# Why the thermal conductivity of a hot crystalline oxide levels off: the Roufosse–Klemens saturation law

A crystalline gate oxide carries heat by lattice waves. Suppose that their mean free path shrinks on heating but cannot become shorter than an interatomic length. This guide derives the resulting conductivity $\kappa(T)$ twice. At each **Predict** prompt, write down your answer before reading on.

## The model

Treat the oxide as an isotropic crystal with $n$ atoms per unit volume, and assume the following.

- **Spectrum.** There are three branches, all with the same speed $v$ and with $\omega=vk$. They are filled up to the frequency $\omega_D$ at which the number of modes per volume reaches $3n$.
- **Energy.** Each mode is classical, with mean energy $k_BT$.
- **Scattering.** The unrestricted mean free path is $B/(\omega^2T)$, where $B$ is a constant. Scattering at the film's surfaces is left out.
- **Floor.** No mean free path is shorter than a fixed interatomic length $d$.

The last two premises combine into

$$\Lambda(\omega,T)=\max\!\left(\frac{B}{\omega^2T},\,d\right).$$

Three branches give the density of modes per volume $g(\omega)=3\omega^2/(2\pi^2v^3)$. Setting its integral up to $\omega_D$ equal to $3n$ gives $\omega_D^3=6\pi^2nv^3$, and therefore

$$g(\omega)=\frac{9n\,\omega^2}{\omega_D^3}.$$

**Predict:** as the crystal is heated, which modes reach the floor first?

Those with the highest frequency do, because $B/(\omega^2T)$ is smallest there. Let $T_1$ be the temperature at which the modes at $\omega_D$ arrive at the floor:

$$\frac{B}{\omega_D^2T_1}=d,\qquad\text{so}\qquad B=d\,\omega_D^2\,T_1 .$$

Below, a mode is called *capped* when its path equals $d$ because the unrestricted path would be shorter.

## Route 1: a temperature gradient and an integral over frequency

### Step 1: the flux carried by one mode

Let a small steady gradient $dT/dx$ act on the crystal. A mode travelling at angle $\theta$ to the $x$ axis has mean energy $e$, and it relaxes towards the local value $k_BT(x)$ in the time $\tau=\Lambda/v$. The steady Boltzmann equation in the relaxation-time approximation is

$$v\cos\theta\,\frac{\partial e}{\partial x}=-\frac{e-k_BT}{\tau}.$$

To first order in the gradient, $\partial e/\partial x$ may be replaced by $k_B\,dT/dx$. Then

$$e-k_BT=-\Lambda\cos\theta\;k_B\frac{dT}{dx}.$$

The mode contributes $v\cos\theta\,e$, divided by the volume, to the heat flux along $x$. The part $k_BT$ cancels between opposite directions. The remainder contains $\cos^2\theta$, whose average over directions is $1/3$. Summing over modes and comparing with $q=-\kappa\,dT/dx$ gives

$$\kappa=\frac13\int_0^{\omega_D}g(\omega)\,k_B\,v\,\Lambda(\omega,T)\,d\omega .$$

### Step 2: the law before any mode is capped

**Predict:** for $T\le T_1$, how does the integrand depend on $\omega$?

It does not. The factor $\omega^2$ in $g$ cancels the $\omega^{-2}$ in $\Lambda$, so equal frequency intervals contribute equally:

$$\kappa=\frac{3nk_Bv}{\omega_D^3}\cdot\frac{B}{T}\,\omega_D=\frac aT,\qquad a=\frac{3nk_BvB}{\omega_D^2}=3nk_Bv\,d\,T_1 .$$

This defines the constant $a$ of the $1/T$ law.

### Step 3: split the spectrum

For $T>T_1$ the unrestricted path equals $d$ at a frequency $\omega_c$ inside the spectrum:

$$\frac{B}{\omega_c^2T}=d\quad\Rightarrow\quad\omega_c=\omega_D\left(\frac{T_1}{T}\right)^{1/2}.$$

Modes below $\omega_c$ keep the path $B/(\omega^2T)$, and modes above it have the path $d$. Hence

$$\kappa=\frac{3nk_Bv}{\omega_D^3}\left[\int_0^{\omega_c}\frac BT\,d\omega+\int_{\omega_c}^{\omega_D}d\;\omega^2\,d\omega\right],$$

where the $d$ standing before $\omega^2$ is the floor length. The two integrals are

$$\frac{B\omega_c}{T}=d\,\omega_D^3\left(\frac{T_1}{T}\right)^{3/2},\qquad
\frac d3\left(\omega_D^3-\omega_c^3\right)=\frac{d\,\omega_D^3}{3}\left[1-\left(\frac{T_1}{T}\right)^{3/2}\right].$$

**Predict:** what coefficient will $(T_1/T)^{3/2}$ have after the two are added?

It is $1-1/3=2/3$. With $3nk_Bvd=a/T_1$,

$$\kappa=\frac a{T_1}\left[\frac23\left(\frac{T_1}{T}\right)^{3/2}+\frac13\right].$$

Taking out the factor $a/T$ instead of $a/T_1$ gives the result in its standard form:

$$\boxed{\;\kappa=\frac aT\left[\frac23\left(\frac{T_1}{T}\right)^{1/2}+\frac13\,\frac{T}{T_1}\right],\qquad T\ge T_1\;}$$

## Route 2: equilibrium fluctuations and a count of long paths

This route imposes no temperature gradient and does not split a frequency integral. It starts from the same model, but obtains the conductivity from the spontaneous heat flux in equilibrium.

### Step 1: the fluctuating flux

For a classical isotropic system of volume $V$, the Green–Kubo formula reads

$$\kappa=\frac{V}{3k_BT^2}\int_0^\infty\langle\mathbf J(0)\cdot\mathbf J(t)\rangle\,dt,\qquad
\mathbf J=\frac1V\sum_i\mathbf v_i\,\delta E_i .$$

Here $\mathbf J$ is the heat flux density, $\mathbf v_i$ is the velocity of mode $i$, and $\delta E_i$ is the deviation of its energy from $k_BT$. The mean energies drop out of $\mathbf J$ because opposite velocities cancel.

**Predict:** what is the variance of the energy of one classical travelling mode?

Its energy is a sum of two independent quadratic terms, so it has the probability density $e^{-E/k_BT}/(k_BT)$. The mean is $k_BT$ and the variance is $(k_BT)^2$.

Take different modes to be uncorrelated, and let each fluctuation decay as $e^{-vt/\Lambda_i}$. Then

$$\langle\mathbf J(0)\cdot\mathbf J(t)\rangle=\frac{v^2(k_BT)^2}{V^2}\sum_i e^{-vt/\Lambda_i}.$$

The time integral of each exponential is $\Lambda_i/v$. The sum runs over $3nV$ modes, so

$$\kappa=\frac{k_Bv}{3V}\sum_i\Lambda_i=nk_Bv\,\langle\Lambda\rangle ,$$

where $\langle\Lambda\rangle$ is the plain average of the path over all modes.

### Step 2: average by counting

A positive length can be written as $\Lambda=\int_0^\infty\Theta(\Lambda-\ell)\,d\ell$, where $\Theta$ is the unit step function. Averaging both sides over the modes gives

$$\langle\Lambda\rangle=\int_0^\infty P(\ell)\,d\ell ,$$

where $P(\ell)$ is the fraction of modes whose path exceeds $\ell$.

**Predict:** what is $P(\ell)$ for $\ell<d$?

It is 1, since every path is at least $d$. This range contributes $d$ to the average.

For $\ell\ge d$, a path exceeds $\ell$ when $B/(\omega^2T)>\ell$. With $B=d\,\omega_D^2T_1$, the condition becomes

$$\frac{\omega}{\omega_D}<\left(\frac{d\,T_1}{\ell\,T}\right)^{1/2}.$$

The right-hand side does not exceed 1 when $\ell\ge d$ and $T\ge T_1$. The modes fill a sphere in wavevector space uniformly, so the fraction below a given frequency is the cube of $\omega/\omega_D$:

$$P(\ell)=\left(\frac{d\,T_1}{\ell\,T}\right)^{3/2},\qquad \ell\ge d .$$

### Step 3: add the two ranges

Since $\int_d^\infty\ell^{-3/2}\,d\ell=2d^{-1/2}$,

$$\langle\Lambda\rangle=d+\int_d^\infty P(\ell)\,d\ell=d\left[1+2\left(\frac{T_1}{T}\right)^{3/2}\right].$$

To express the prefactor through $a$, look at $T=T_1$. The average path is then $3d$, so $\kappa(T_1)=3nk_Bvd$. No mode is capped at $T\le T_1$, every path is proportional to $1/T$, and so $\kappa=a/T$ with $a=3nk_BvdT_1$. Substitution gives

$$\kappa=\frac{a}{3T_1}\left[1+2\left(\frac{T_1}{T}\right)^{3/2}\right]
=\frac aT\left[\frac23\left(\frac{T_1}{T}\right)^{1/2}+\frac13\,\frac T{T_1}\right],$$

which is the boxed law.

## What each route assumes

**Both routes** use the four premises of the model: the Debye spectrum with one speed, classical modes, the path $B/(\omega^2T)$, and the sharp floor $d$. The speed $v$, the density $n$ and the length $d$ do not change with temperature.

**Route 1** further assumes:

- a steady gradient small enough for a first-order treatment;
- a local temperature $T(x)$;
- relaxation of each mode towards local equilibrium with the single time $\Lambda/v$.

**Route 2** further assumes:

- classical equilibrium statistics and the Green–Kubo formula for a large volume;
- energy fluctuations that are uncorrelated between modes;
- exponential decay of each fluctuation with the time $\Lambda/v$.

Route 1 therefore needs the temperature derivative of a mode's mean energy, $k_B$. Route 2 needs the variance of that energy, $(k_BT)^2$.

## Reading the result

**Predict:** does the curve have a kink at $T_1$?

Differentiate the law for $T\ge T_1$:

$$\frac{d\kappa}{dT}=-\frac{a}{T_1^2}\left(\frac{T_1}{T}\right)^{5/2}.$$

At $T_1$ this equals $-a/T_1^2$, which is also the slope of $a/T$. The values agree too, so there is no kink. The second derivative does jump, from $2a/T_1^3$ to $5a/(2T_1^3)$.

The slope is negative at every finite temperature above $T_1$ and tends to zero on heating. The conductivity thus falls steadily towards

$$\kappa_\infty=\frac{a}{3T_1}=nk_Bv\,d ,$$

the value obtained when every mode has the path $d$.

**Predict:** what fraction of the modes is capped when $\kappa=2\kappa_\infty$?

The condition is $2(T_1/T)^{3/2}=1$, so $T=2^{2/3}T_1$. The uncapped fraction is $(\omega_c/\omega_D)^3=(T_1/T)^{3/2}=1/2$. Half of the modes are capped.

## A model gate oxide in numbers

Take a model crystal with assumed values $n=$ 8 × 10²² cm$^{-3}$, $v=$ 4000 m/s and $T_1=$ 600 K. Let the floor be the assumed length $d=n^{-1/3}$, which is 0.232 nm. Then $a=3nk_BvdT_1$ is 1850 W/m, and the limiting conductivity $\kappa_\infty$ is 1.03 W/(m K).

**Predict:** will the law lie above or below the continued $1/T$ curve?

With $t=T/T_1$, the ratio of the two is $r=\tfrac23t^{-1/2}+\tfrac13t$. It equals 1 at $t=1$, and its derivative $\tfrac13(1-t^{-3/2})$ is positive for $t>1$. The law lies above, as the floor holds up paths that would otherwise keep shrinking.

How far does the floor lift the conductivity above the continued $1/T$ curve as the crystal is heated? The plot shows $\kappa(T)$ with and without the floor, for fixed $n=$ 8 × 10²² cm$^{-3}$, $v=$ 4000 m/s, $d=$ 0.232 nm and $T_1=$ 600 K. The curves coincide up to $T_1$ and then part smoothly: $a/T$ drops through $\kappa_\infty$ at $3T_1$, while the law with the floor stays above $\kappa_\infty$ and flattens towards it.

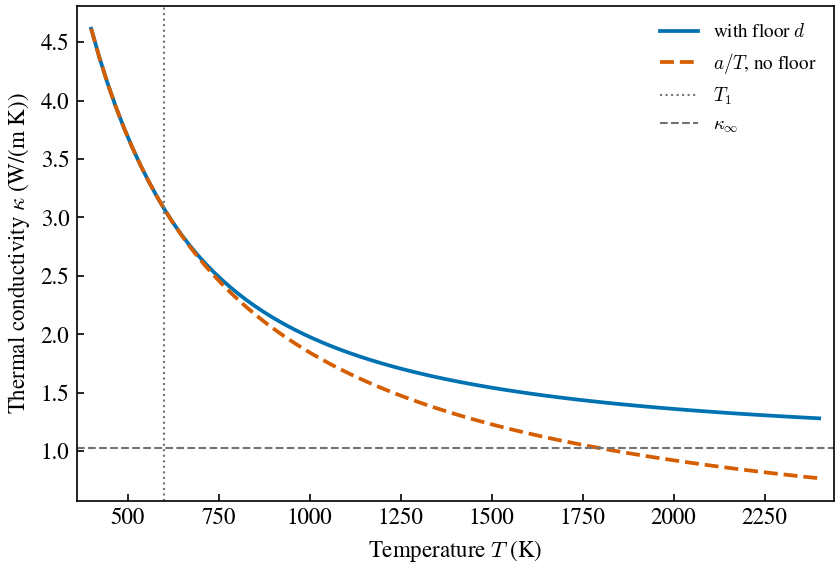

| $T$ (K) | $\kappa$ (W/(m K)) | $a/T$ (W/(m K)) | capped fraction of modes |
|---|---|---|---|
| 600 | 3.08 | 3.08 | 0 |
| 750 | 2.49 | 2.46 | 0.284 |
| 900 | 2.14 | 2.05 | 0.456 |
| 1200 | 1.75 | 1.54 | 0.646 |

In this model, half of the modes are capped at $2^{2/3}T_1$, which is 952 K.

The classical premise can be checked for the same parameters. A quantum oscillator has the heat capacity $k_B(y/\sinh y)^2$ with $y=\hbar\omega/(2k_BT)$, and this decreases as $y$ grows. Its smallest value for $T\ge T_1$ therefore belongs to $\omega_D$ at $T_1$, where it is 0.941 $k_B$. All other modes, and all higher temperatures, lie between this value and $k_B$.